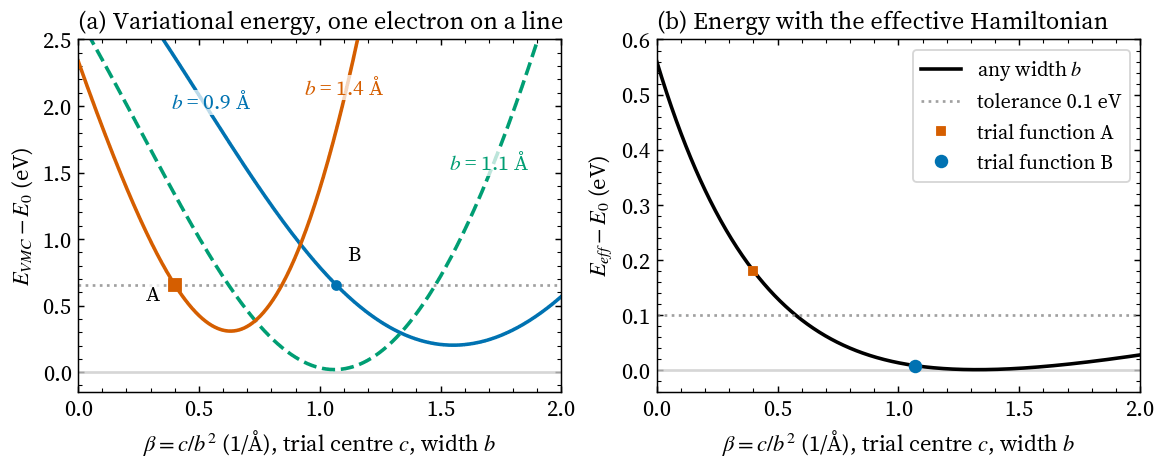

The manuscript recommends trial function B, with width $b = 0.9$ Å, for production runs that must bring the diffusion Monte Carlo energy within 0.1 eV of the exact ground-state energy $E_0$. The figure supports B's value of $\beta$, but not its width.

The case for $\beta$ is sound. The dotted line in panel (a) shows that A and B have the same variational energy $E_{VMC}$, yet in panel (b) they fall on opposite sides of the tolerance. In this model, one electron in a harmonic well with a nonlocal repulsive centre, the nonlocal term couples $x$ to $-x$. The effective Hamiltonian replaces it by a local potential that uses only the trial function's ratio $\psi(-x)/\psi(x) = e^{-2\beta x}$. The width enters only through $\beta$, so panel (b) has a single curve. Its crossing with the tolerance line gives the smallest acceptable $\beta$; up to the right edge of the plot, no upper limit appears.

For the same reason, panel (b) cannot rank widths. Its energies $E_{eff}$ hold for zero time step and an infinite walker population. A real run has neither, and it weights walkers by the local energy $H\psi/\psi$, which does depend on $b$. Far from the centre this energy varies as

$$\left(\frac{k}{2}-\frac{\hbar^2}{2mb^4}\right)x^2,$$

with $k = 3.28$ eV/Å² for the well and $\hbar^2/m = 7.62$ eV Å². For B the bracket is $1.64 - 5.81 = -4.17$ eV/Å²; for A, with $b = 1.4$ Å, it is $1.64 - 0.99 = +0.65$ eV/Å². B's local energy therefore falls without limit in the tails, where a walker can gain a very large weight. How much this matters depends on how often walkers get there, which neither panel shows.

I ask the authors to hold $\beta$ at B's value and report, for at least the three widths of panel (a):

1. the variance and correlation time of the local energy over the sampled density;
2. the energy at several time steps, extrapolated to zero;
3. a check with a larger walker population.

The width to choose is the one that reaches the required statistical error at the lowest cost while its time-step and population errors stay within the tolerance left over by panel (b).

Until then, I would start from the dashed curve. Directly below B in panel (a), it is almost at its minimum. Keeping $\beta \approx 1.07$ Å⁻¹ with $b = 1.1$ Å puts the trial centre at $c = \beta b^2 \approx 1.3$ Å, whereas the crossing in panel (b) requires only about 0.7 Å at this width. The low variational energy makes a small variance plausible, but the bracket is still negative here ($-0.96$ eV/Å²), so this setting needs the same tests.